# The Källén–Sabry spectral function: a wrong attempt and its repair

The irreducible two-loop vacuum polarisation has cuts through $e^+e^-$ and through $e^+e^-\gamma$. The attempt in Section 2 keeps the first kind alone, and its result is **wrong**.

## 1. Conventions and tools

Units: $\hbar=c=1$, $\alpha=e^2/4\pi$. The loop particle is the electron, of mass $m$. Charge and mass are renormalised on shell.

Let $t$ be the squared four-momentum of the photon, negative when spacelike. The propagator is multiplied by $1/[1-\Delta\alpha(t)]$, where $\Delta\alpha$ is the sum of one-particle-irreducible insertions and $\Delta\alpha(0)=0$. Define $R$ by $\operatorname{Im}\Delta\alpha(s+i0)=-\alpha R(s)/3$. The once-subtracted dispersion relation is

$$\Delta\alpha(t)=-\frac{\alpha t}{3\pi}\int_{4m^2}^\infty\frac{R(s)\,ds}{s(s-t)}.\tag{1}$$

Variables:

$$\beta=\sqrt{1-\frac{4m^2}{s}},\qquad \rho=1-\beta^2,\qquad L(\beta)=\ln\frac{1+\beta}{1-\beta},\qquad p=e^{-L}.$$

Through two loops,

$$R=R_0+\frac{\alpha}{\pi}R_1,\qquad R_0=\frac{\beta(3-\beta^2)}{2}.$$

The task is to find $R_1$ and two integrals over it.

**Low-energy moment.** Use $ds/s^2=\beta\,d\beta/2m^2$ in (1). To first order in $t/m^2$,

$$\Delta\alpha(t)=\frac{-t}{m^2}\,\frac{\alpha}{\pi}\,M[R],\qquad M[f]=\frac16\int_0^1\beta f\,d\beta .\tag{2}$$

At one loop $M[R_0]=1/15$.

**Level shift.** Model of muonic hydrogen: a muon of assumed mass 207 $m$ bound to a point proton, with Schrödinger–Coulomb states, reduced mass $m_r$ and Bohr radius $a=1/\alpha m_r$. Vacuum polarisation is taken in first-order perturbation theory. All energies below are this model's.

The Fourier transform of (1), multiplied by the Coulomb propagator, is a sum of Yukawa potentials:

$$\delta U(r)=-\frac{\alpha}{r}\,\frac{\alpha}{3\pi}\int_{4m^2}^\infty\frac{ds}{s}\,R(s)\,e^{-\sqrt s\,r}.$$

With $y=a\sqrt s$, the $n=2$ radial functions give

$$\Big\langle\frac{e^{-\sqrt s\,r}}{r}\Big\rangle_{2S}-\Big\langle\frac{e^{-\sqrt s\,r}}{r}\Big\rangle_{2P}=\frac{y^2}{2a(1+y)^4}.$$

Put $y=\kappa/\sqrt\rho$, where $\kappa=2ma$ equals 1.473. A term $(\alpha/\pi)f$ in $R$ then changes $E(2P)-E(2S)$ by

$$\mathcal E[f]=\frac{m_r\alpha^4}{3\pi^2}\int_0^1\frac{\kappa^2\,\beta f\,d\beta}{(\kappa+\sqrt\rho)^4}.\tag{3}$$

The prefactor is 9.104 meV. The one-loop shift is $(\pi/\alpha)\mathcal E[R_0]$, or 205.4 meV. The weights in (2) and (3) are positive.

## 2. The wrong attempt

**Step 1. Pair cut.** Cut the two electron lines. For a vertex with Dirac and Pauli form factors $F_1$ and $F_2$, the pair contributes

$$R_{e^+e^-}=\beta\Big(|F_1+F_2|^2+\frac\rho2\,\big|F_1+F_2/\rho\big|^2\Big).$$

Write $F_1=1+(\alpha/\pi)f_1$ and $F_2=(\alpha/\pi)f_2$. Give the internal photon a mass $\lambda$ and set $\ell=\ln(m/\lambda)$. Throughout, terms that vanish as $\lambda\to0$ at fixed $\beta$ are dropped before integration over $\beta$.

Take as input the one-loop on-shell form factors, with $t=-4m^2\sinh^2(\theta/2)$:

$$f_1=(\theta\coth\theta-1)(1-\ell)-2\coth\theta\int_0^{\theta/2}z\tanh z\,dz-\frac\theta4\tanh\frac\theta2,\qquad f_2=\frac{\theta}{2\sinh\theta}.$$

The normalisation $F_1(0)=1$ includes the self-energies of the cut electron lines.

**Step 2. Continuation.** Above threshold $\theta=L-i\pi$. Define

$$b(\beta)=\frac{1+\beta^2}{2\beta}L-1 .$$

Then

$$\operatorname{Re}f_1=b\,(1-\ell)-\frac{L}{4\beta}+\frac{1+\beta^2}{\beta}\Big[\frac{\pi^2}{6}+\frac12\operatorname{Li}_2(p)-\frac{L^2}{8}-\frac L2\ln(1-p)\Big],$$

$$\operatorname{Re}f_2=-\frac{\rho L}{4\beta}.$$

**Step 3. Expansion.** The coefficient of $\alpha/\pi$ in $R_{e^+e^-}$ is

$$V=2R_0\operatorname{Re}f_1+3\beta\operatorname{Re}f_2=V_0-2R_0\,b\,\ell,\tag{4}$$

where $V_0$ is the value at $\ell=0$.

**Step 4. Identification (wrong).** "The atom emits nothing, so the photon in the loop is virtual and the pair is the whole intermediate state." Hence

$$R_1\overset{\text{wrong}}{=}V.\tag{5}$$

**Step 5. Integration.** The integrals of $\beta L$, $\beta^3L$ and $\beta^5L$ over $0<\beta<1$ are $1$, $2/3$ and $23/45$. They give $M[2R_0b]=5/27$. The remaining integrals are done by quadrature.

- **Wrong moment:** $M[V]=$ 0.4047 $-\,\tfrac{5}{27}\,\ell$.
- **Wrong shift:** $\mathcal E[V]=$ (2.076 − 1.880 $\ell$) meV.

Choosing $\lambda/m=$ 0.01 as a "small" regulator gives the **wrong answer** of -6.581 meV for the irreducible two-loop shift.

## 3. The symptom

**The regulator survives.** Since $L>2\beta$, we have $b>0$ for $0<\beta<1$. By (4), $V\to-\infty$ as $\lambda\to0$ at every such $\beta$. Positive weights cannot cancel this, so the moment and the shift diverge too. Each factor of ten by which $\lambda$ is reduced lowers the splitting by 4.33 meV.

Charge renormalisation cannot remove the divergence. It subtracts a constant from $\Delta\alpha$, whereas the divergent term in (2) is proportional to $t$.

**Mass logarithms survive.** For $s\gg m^2$ we have $L\to\ln(s/m^2)$, $p\to0$ and $b\to L-1$. Thus

$$V\to-2(L-1)\,\ell-\frac{L^2}{2}+\frac{3L}{2}-2+\frac{2\pi^2}{3}.\tag{6}$$

The initial state in $R$ is an off-shell photon, with no incoming charged particle. Under this condition, by the Kinoshita–Lee–Nauenberg theorem, the first-order correction to the rate summed over all degenerate final states stays finite as $\lambda\to0$ and $m\to0$. Expression (6) fails both conditions. No constant choice of $\ell$ removes its $L^2$ term.

**The threshold does not reveal the slip.** For small $\beta$, $b=\tfrac43\beta^2+O(\beta^4)$. Use

$$\operatorname{Li}_2(p)=\frac{\pi^2}{6}+L\ln(1-p)-\operatorname{Li}_2(1-p)$$

to get $\operatorname{Re}f_1=\pi^2/4\beta-3/2+O(\beta)$ and $\operatorname{Re}f_2=-1/2+O(\beta^2)$. At fixed $\ell$,

$$\frac{V}{R_0}=\frac{\pi^2}{2\beta}-4+O(\beta).\tag{7}$$

Both displayed terms are free of $\lambda$, and Section 5 shows that both are correct.

## 4. The faulty line

Equation (5) is the fault. Steps 1 to 3 give the pair cut correctly.

Unitarity sums over all on-shell states that the current can create at squared energy $s$. A cut through two electron lines and the internal photon gives the state $e^+e^-\gamma$. Its squared tree amplitude has the same order in $\alpha$ as the interference of tree and one-loop pair amplitudes.

Whether the atom radiates is irrelevant. The atom probes spacelike $t$, but (1) expresses that value through all the timelike cuts. The mended line is

$$R_1=V+B,\tag{8}$$

where $(\alpha/\pi)B$ is the contribution of $e^+e^-\gamma$ to $R$.

## 5. The mended derivation

Work in the rest frame of the current. The photon energy $\omega$ extends to $\beta^2\sqrt s/2$. Split the range at $\epsilon$, with $\lambda\ll\epsilon\ll\beta^2\sqrt s/2$. Take $\lambda\to0$ first, then $\epsilon\to0$.

### Soft photons

For lepton momenta $q_\pm$ and photon momentum $k$, the amplitude factorises into the pair amplitude and the eikonal current. The photon must have the same mass $\lambda$ as in Step 1:

$$B_{\rm soft}=-\frac{R_0}{4\pi}\int_{\omega<\epsilon}\frac{d^3k}{\omega}\Big(\frac{q_+}{q_+\cdot k}-\frac{q_-}{q_-\cdot k}\Big)^2 .$$

The metric is $(+,-,-,-)$. Introduce the photon speed $u=|\mathbf k|/\omega$ and integrate over angles:

$$B_{\rm soft}=R_0\int_0^{u_\epsilon}\frac{u^2w(u)\,du}{1-u^2},\qquad w(u)=\frac{1+\beta^2}{\beta u}L(\beta u)-\frac{2\rho}{1-\beta^2u^2}.$$

Here $w(1)=2b$ and $\operatorname{artanh}u_\epsilon\to\ln(2\epsilon/\lambda)$. Add and subtract $w(1)$ in the numerator:

$$B_{\rm soft}=R_0\Big[2b\ln\frac{2\epsilon}{\lambda}+\sigma\Big],\tag{9}$$

$$\sigma=\int_0^1\frac{u^2w(u)-2b}{1-u^2}\,du=\frac L\beta-\frac{1+\beta^2}{\beta}\Big[\operatorname{Li}_2(1-p)+\frac{L^2}{4}\Big].$$

### Hard photons

Now set $\lambda=0$. Let $y_\pm=2q_\pm\cdot k/s$ and $x=y_++y_-=2\omega/\sqrt s$. The two tree diagrams, squared and summed over spins, give

$$\frac{d^2B}{dy_+dy_-}=\frac12\Big\{\frac{y_+}{y_-}+\frac{y_-}{y_+}+(2+\rho)\Big[\frac{1-x-\rho/2}{y_+y_-}-\frac\rho4\Big(\frac1{y_+^2}+\frac1{y_-^2}\Big)\Big]\Big\}.$$

At fixed $x$, the lepton speed in the rest frame of the pair is $\beta'=\sqrt{1-\rho/(1-x)}$. The variable $y_+$ runs from $x(1-\beta')/2$ to $x(1+\beta')/2$. Integration over it gives $dB/dx=h(x)/x$, with

$$h(x)=(3-\beta^2)(1-x)\,\beta'\,b(\beta')+x^2\big[L(\beta')-\beta'\big].$$

Since $h(0)=2R_0b$, the integral from $x=2\epsilon/\sqrt s$ to $x=\beta^2$ is

$$B_{\rm hard}=2R_0b\ln\frac{\beta^2\sqrt s}{2\epsilon}+H,\qquad H=\int_0^{\beta^2}\frac{h(x)-h(0)}{x}\,dx.\tag{10}$$

### Cancellation

Add (9) and (10). The split point $\epsilon$ drops out. With $\sqrt s=2m/\sqrt\rho$,

$$B=2R_0\,b\,\ell+B_0,\qquad B_0=2R_0b\ln\frac{2\beta^2}{\sqrt\rho}+R_0\sigma+H.\tag{11}$$

The $\ell$ terms of (4) and (11) cancel at each $\beta$, leaving $R_1=V_0+B_0$.

In $H$, the substitution $x=(\beta^2-\beta'^2)/(1-\beta'^2)$ removes the square root and leads to logarithms and dilogarithms. The sum is the irreducible Källén–Sabry function:

$$R_1=\frac{3-\beta^2}{2}A+\frac{33+22\beta^2-7\beta^4}{16}L+\frac{3\beta(5-3\beta^2)}{8},\tag{12}$$

$$A=(1+\beta^2)\Big[\operatorname{Li}_2(p^2)+2\operatorname{Li}_2(p)+L\ln\frac{(1+\beta)^3}{8\beta^2}\Big]+3\beta\ln\frac{\rho}{4\beta}-\beta\ln\beta .$$

The table compares (12) with the sum of the two cuts, with $H$ evaluated by quadrature.

| $\beta$ | $V_0$ | $B_0$ | $V_0+B_0$ | Eq. (12) |
|---|---|---|---|---|
| 0.2 | 6.4088 | -0.1482 | 6.2606 | 6.2606 |
| 0.5 | 5.6709 | -1.3635 | 4.3074 | 4.3074 |
| 0.9 | 4.4789 | -3.1490 | 1.3299 | 1.3299 |

$B_0$ may be negative because it is the remainder of the rate $B$ after the positive term $2R_0b\ell$ is taken out.

At which speeds does the omitted cut matter? The plot compares $R_1$ of (12) with the pair cut alone, taken at $\lambda/m=$ 0.01 and 0.001 and with its logarithm struck out ($V_0$). All four curves meet at $3\pi^2/4$ at threshold, but as $\beta$ grows $V$ turns negative, sooner for the smaller $\lambda$, whereas $R_1$ stays positive and $V_0$ lies above it by $-B_0$ over the range shown.

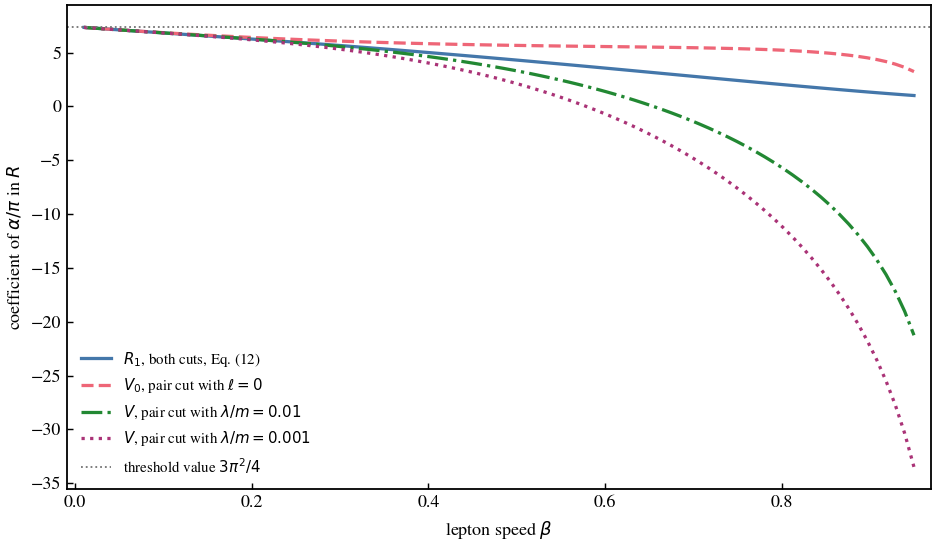

### Threshold

For small $\beta$, the quantities $b$, $\sigma$ and $H/R_0$ are each $O(\beta^2)$. So $B_0/R_0=O(\beta^2\ln\beta)$, and the two terms in (7) are unchanged:

$$\frac{R}{R_0}=1+\frac{\pi\alpha}{2\beta}-\frac{4\alpha}{\pi}+O(\alpha\beta).\tag{13}$$

The expansions in $\alpha$ and in $\beta$ together require $\alpha\ll\beta\ll1$. The coefficient $R_1$ itself tends to $3\pi^2/4$, so (2) and (3) converge at threshold.

### High energy

For $s\gg m^2$,

$$h(x)\to\big[1+(1-x)^2\big]\big[L-1+\ln(1-x)\big],$$

$$H\to-\frac{3L}{2}+\frac{11}{4}-\frac{\pi^2}{3},\qquad \sigma\to L-\frac{L^2}{2}-\frac{\pi^2}{3},\qquad \ln\frac{2\beta^2}{\sqrt\rho}\to\frac L2 .$$

Insert these in (11):

$$B\to2(L-1)\,\ell+\frac{L^2}{2}-\frac{3L}{2}+\frac{11}{4}-\frac{2\pi^2}{3}.$$

Add (6). The logarithms and the $\pi^2$ terms cancel, leaving $11/4-2=3/4$:

$$\frac{R}{R_0}\to1+\frac{3\alpha}{4\pi}.\tag{14}$$

Both symptoms of Section 3 are gone.

### First moment

Quadrature of (12) in (2) gives $M[R_1]=$ 0.253086, which matches $41/162$. For $|t|\ll m^2$, through two loops,

$$\Delta\alpha(t)=\frac{-t}{m^2}\Big[\frac1{15}\,\frac\alpha\pi+\frac{41}{162}\Big(\frac\alpha\pi\Big)^2\Big].\tag{15}$$

## 6. Size of the error in muonic hydrogen

Define the Källén–Sabry term as the first-order level shift from the whole $\alpha^2$ part of $1/(1-\Delta\alpha)$. That part contains the irreducible two-loop insertion and the square of the one-loop insertion $\Delta\alpha^{(1)}$.

The imaginary part of the square is $2\operatorname{Re}\Delta\alpha^{(1)}\operatorname{Im}\Delta\alpha^{(1)}$. The principal value of (1) with $R_0$ gives

$$\operatorname{Re}\Delta\alpha^{(1)}=\frac\alpha\pi\,d,\qquad d=\frac{R_0L}{3}-\frac89+\frac{\beta^2}{3}.$$

The square therefore enters (3) through $R_{\rm red}=2R_0d$. It has no photon inside a loop, so the slip does not affect it. It starts at order $t^2$, so $M[R_{\rm red}]=0$.

Correct contributions to $E(2P)-E(2S)$ in the model:

| Part | Shift (meV) |
|---|---|
| Irreducible, $\mathcal E[R_1]$ | 1.255 |
| Reducible, $\mathcal E[R_{\rm red}]$ | 0.256 |
| Källén–Sabry term | 1.511 |

The error, wrong minus correct, is the omitted cut with its sign reversed:

$\mathcal E[V]-\mathcal E[R_1]=-\mathcal E[B]=$ (0.821 − 1.880 $\ell$) meV.

| $\lambda/m$ | Wrong Källén–Sabry term (meV) | Error (meV) | Error divided by correct term |
|---|---|---|---|
| 0.01 | -6.33 | -7.84 | -5.2 |
| 0.001 | -10.65 | -12.16 | -8.1 |
| 0.0001 | -14.98 | -16.49 | -10.9 |

In all three rows the wrong term has the opposite sign to the correct one. The error grows without bound as $\lambda\to0$.

Striking out the logarithm by hand, that is setting $\ell=0$, gives a finite result that still lacks $B_0$. The Källén–Sabry term would be 2.332 meV instead of 1.511 meV, too large by 54 per cent. The real-photon cut is needed for the finite part as well as for the cancellation of $\ln\lambda$.